# All-order thermal diffuse scattering and its sum rule

**Conventions.** A monatomic Bravais crystal of $N$ atoms has periodic boundary conditions, sites $\mathbf R_l$ and harmonic displacements $\mathbf u_l$. The scattering vector is $\mathbf Q$, and $f$ is the scattering amplitude of one atom. Intensities are integrated over energy transfer at fixed $\mathbf Q$, with kinematic flux factors divided out:

$$I(\mathbf Q)=\Big\langle\Big|\sum_l f\,e^{i\mathbf Q\cdot(\mathbf R_l+\mathbf u_l)}\Big|^2\Big\rangle .$$

Further, $2W=\langle(\mathbf Q\cdot\mathbf u_0)^2\rangle$ and $C_l=\langle(\mathbf Q\cdot\mathbf u_0)(\mathbf Q\cdot\mathbf u_l)\rangle$, so that $C_0=2W$.

## Problem 1. All orders in closed form

Separate $I(\mathbf Q)$ into Bragg and thermal diffuse scattering without expanding in the displacements.

**Solution.** Displacements at equal times commute. In thermal equilibrium of a harmonic crystal, $X=\mathbf Q\cdot(\mathbf u_l-\mathbf u_{l'})$ is therefore a Gaussian variable of zero mean, and

$$\langle e^{iX}\rangle=e^{-\langle X^2\rangle/2},\qquad \langle X^2\rangle=4W-2C_{l-l'} .$$

Each pair thus contributes $f^2e^{-2W}e^{C_{l-l'}}e^{i\mathbf Q\cdot(\mathbf R_l-\mathbf R_{l'})}$. By translational symmetry the double sum is $N$ times a single one:

$$I(\mathbf Q)=Nf^2e^{-2W}\sum_l e^{C_l}\,e^{i\mathbf Q\cdot\mathbf R_l}.$$

Write $e^{C_l}=1+(e^{C_l}-1)$. The 1 gives the lattice sum of a rigid crystal, reduced by $e^{-2W}$, which is the Bragg part. The remainder is

$$\boxed{I_{\rm TDS}=Nf^2e^{-2W}\sum_l\left[e^{C_l}-1\right]e^{i\mathbf Q\cdot\mathbf R_l}}$$

## Problem 2. The sum rule and the phonon orders

Find the zone average of the diffuse intensity and of each of its phonon orders.

**Solution.** The vector $\mathbf Q$ enters twice: in the phases, and in $f$, $W$ and $C_l$. Hold the latter three at their values for one vector $\boldsymbol\kappa$, and let the phase vector $\mathbf q$ run over the $N$ allowed wavevectors of one Brillouin zone. Since

$$\frac1N\sum_{\mathbf q}e^{i\mathbf q\cdot\mathbf R_l}=\delta_{l0},$$

the term $l=0$ survives, and with $C_0=2W$

$$\overline{I_{\rm Bragg}}=Nf^2e^{-2W},\qquad \overline{I_{\rm TDS}}=Nf^2\left(1-e^{-2W}\right).$$

The sum is $Nf^2$: what the Bragg peaks lose, the diffuse scattering gains, whatever the correlations between atoms.

Expanding the exponential gives the $n$-phonon intensity and its average,

$$I_n=Nf^2e^{-2W}\sum_l\frac{C_l^{\,n}}{n!}e^{i\mathbf Q\cdot\mathbf R_l},\qquad
\frac{\overline{I_n}}{Nf^2}=P_n=e^{-2W}\frac{(2W)^n}{n!}.$$

The weights $P_n$ form a Poisson distribution of mean $2W$, with $n=0$ the Bragg part. For atoms that move independently, $C_l=2W\delta_{l0}$. Then $I_{\rm TDS}=Nf^2(1-e^{-2W})$ and $I_n=Nf^2P_n$ for $n\ge1$ hold at each $\mathbf Q$, without averaging.

## Problem 3. One and two phonons near a Bragg peak

Let $\mathbf Q=\mathbf G+\mathbf q$ with $\mathbf G\neq0$ a reciprocal lattice vector and $q\to0$. The atoms have mass $M$ and volume $v_a$. All three acoustic branches have $\omega=vk$ at small $k$, and the modes are classical. Find the leading forms of $I_1$ and $I_2$.

**Solution.** With $\mathbf u_l=N^{-1/2}\sum_{\mathbf k}\mathbf U_{\mathbf k}e^{i\mathbf k\cdot\mathbf R_l}$, equipartition gives each polarisation the mean square amplitude $k_BT/M\omega^2$. Hence

$$C_l=\frac1N\sum_{\mathbf k}g(\mathbf k)e^{i\mathbf k\cdot\mathbf R_l},\qquad g(\mathbf k)\simeq\frac{A}{k^2},\qquad A=\frac{k_BT\,G^2}{Mv^2}.$$

The lattice sum in $I_1$ inverts this transform. The square $C_l^2$ in $I_2$ becomes a convolution:

$$I_1=Nf^2e^{-2W}\frac{A}{q^2},\qquad
I_2=Nf^2e^{-2W}\,\frac12\,\frac{v_a}{(2\pi)^3}\int d^3k\,g(\mathbf k)\,g(\mathbf q-\mathbf k).$$

Cut the integral at a fixed radius inside the zone. The part outside stays bounded as $q\to0$. Inside, the scaling $\mathbf k=q\mathbf s$ extracts a factor $1/q$ and sends the radius in $\mathbf s$ to infinity, where the integral converges. The leading term is thus the integral over all space. Its angular part gives

$$\int\frac{d^3k}{k^2|\mathbf q-\mathbf k|^2}
=\frac{2\pi}{q}\int_0^\infty\frac{dt}{t}\ln\left|\frac{1+t}{1-t}\right| ,\qquad t=k/q .$$

The substitution $t\to1/t$ maps the range above 1 onto the range below it. Expanding the logarithm there yields

$$2\int_0^1\frac{dt}{t}\ln\frac{1+t}{1-t}=4\sum_{j=0}^\infty\frac1{(2j+1)^2}=\frac{\pi^2}{2},$$

so the convolution integral is $\pi^3/q$, and

$$I_2\simeq Nf^2e^{-2W}\frac{v_a}{16\,q}\left(\frac{k_BT\,G^2}{Mv^2}\right)^2,\qquad \frac{I_2}{I_1}\simeq\frac{v_aA\,q}{16}.$$

Apart from the factor $f^2e^{-2W}$, the two-phonon term scales as $T^2G^4/q$. It diverges more weakly than the one-phonon term.

## Problem 4. Incoherent neutron scattering

Replace $f$ by scattering lengths $b_l$ that are independent of each other and of the displacements, with zero mean and mean square $b^2$. The crystal has cubic symmetry. Find the weight and the mean energy transfer of each phonon order.

**Solution.** Because $\overline{b_lb_{l'}}=b^2\delta_{ll'}$, pairs of different atoms drop out. The singularities of Problem 3 vanish with them, though the atoms still move together. The energy spectrum per atom, divided by $b^2$, is

$$S(\mathbf Q,E)=\int_{-\infty}^{\infty}\frac{dt}{2\pi\hbar}\,e^{-iEt/\hbar}\,e^{-2W}e^{c(t)},\qquad c(t)=\langle\mathbf Q\cdot\mathbf u_0(0)\;\mathbf Q\cdot\mathbf u_0(t)\rangle ,$$

where $E>0$ is energy given to the crystal. The harmonic average was used again, now for operators whose commutator is a number.

Integration over $E$ sets $t=0$, where $c(0)=2W$. The $n$-phonon part $e^{-2W}c(t)^n/n!$ therefore has weight $P_n$ at each $\mathbf Q$. The Poisson law of independent atoms applies to correlated motion as well.

The first moment follows from $-i\hbar\,d/dt$ at $t=0$. Let $D(\omega)$ be the density of modes normalised to 1, and $n_\omega$ the Bose occupation. Then

$$c(t)=\frac{\hbar Q^2}{2M}\int d\omega\,\frac{D(\omega)}{\omega}\left[(n_\omega+1)e^{i\omega t}+n_\omega e^{-i\omega t}\right],\qquad -i\hbar\,c'(0)=\frac{\hbar^2Q^2}{2M}\equiv E_R .$$

The derivative of $c^n/n!$ is $c^{n-1}c'/(n-1)!$. Dividing by the weight gives the mean energy transfer of order $n$,

$$\langle E\rangle_n=n\,\frac{E_R}{2W}.$$

Summing over $n\ge2$ gives the multiphonon weight $m$ and its mean energy transfer:

$$m=1-e^{-2W}(1+2W),\qquad \langle E\rangle_{\rm multi}=E_R\,\frac{1-e^{-2W}}{m}.$$

## Problem 5. Multiphonon background of a vanadium model

A model scatterer has the atomic mass of vanadium, 50.94 u, at 300 K. It is assumed to be cubic and purely incoherent, with a Debye spectrum $D(\omega)=3\omega^2/\omega_D^3$ and an assumed Debye temperature $\Theta=\hbar\omega_D/k_B$ of 400 K. Find its multiphonon background, and the $Q$ at which this equals the one-phonon scattering.

**Solution.** Cubic symmetry gives $2W=Q^2\langle u_x^2\rangle$. Setting $t=0$ in $c(t)$ and inserting the Debye spectrum,

$$\langle u_x^2\rangle=\frac{3\hbar^2}{Mk_B\Theta}\left[\frac14+\left(\frac T\Theta\right)^2\int_0^{\Theta/T}\frac{x\,dx}{e^x-1}\right].$$

The value is 0.00562 Å². The weights, as fractions of the total $Nb^2$, follow:

| $Q$ (Å⁻¹) | $2W$ | elastic $P_0$ | one-phonon $P_1$ | multiphonon $m$ |
|---|---|---|---|---|
| 4 | 0.0899 | 0.914 | 0.0821 | 0.00380 |
| 8 | 0.359 | 0.698 | 0.251 | 0.0510 |
| 12 | 0.809 | 0.445 | 0.360 | 0.194 |
| 16 | 1.44 | 0.237 | 0.341 | 0.421 |

Each row sums to 1 before rounding, as the sum rule requires.

Equality $m=P_1$ means $e^{2W}-1=4W$. The difference of the two sides is convex in $2W$, and it starts from zero with negative slope, so there is one positive root, $2W=$ 1.26. In this model it lies at $Q=$ 15.0 Å⁻¹. Above that value the multiphonon background outweighs the one-phonon signal.

$Q$ is varied in the plot of the elastic, one-phonon and multiphonon fractions, with $M=$ 50.94 u, $T=$ 300 K and $\Theta=$ 400 K held fixed. The elastic fraction falls steadily, while the one-phonon fraction passes through a maximum before the rising multiphonon background crosses it at the marked $Q=$ 15.0 Å⁻¹.

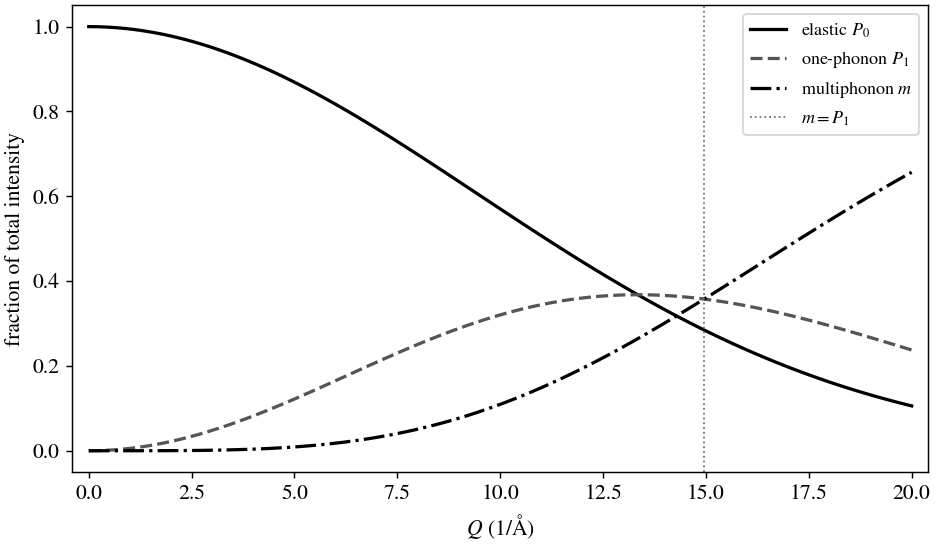

The background also has a different mean energy transfer. The one-phonon mean $E_R/2W=\hbar^2/(2M\langle u_x^2\rangle)$ does not depend on $Q$ and equals 7.31 meV. At $Q=$ 12 Å⁻¹ the multiphonon mean is 16.9 meV. These are averages over energy gain and energy loss together. Their ratio, 2.31, is the mean number of phonons in a multiphonon event.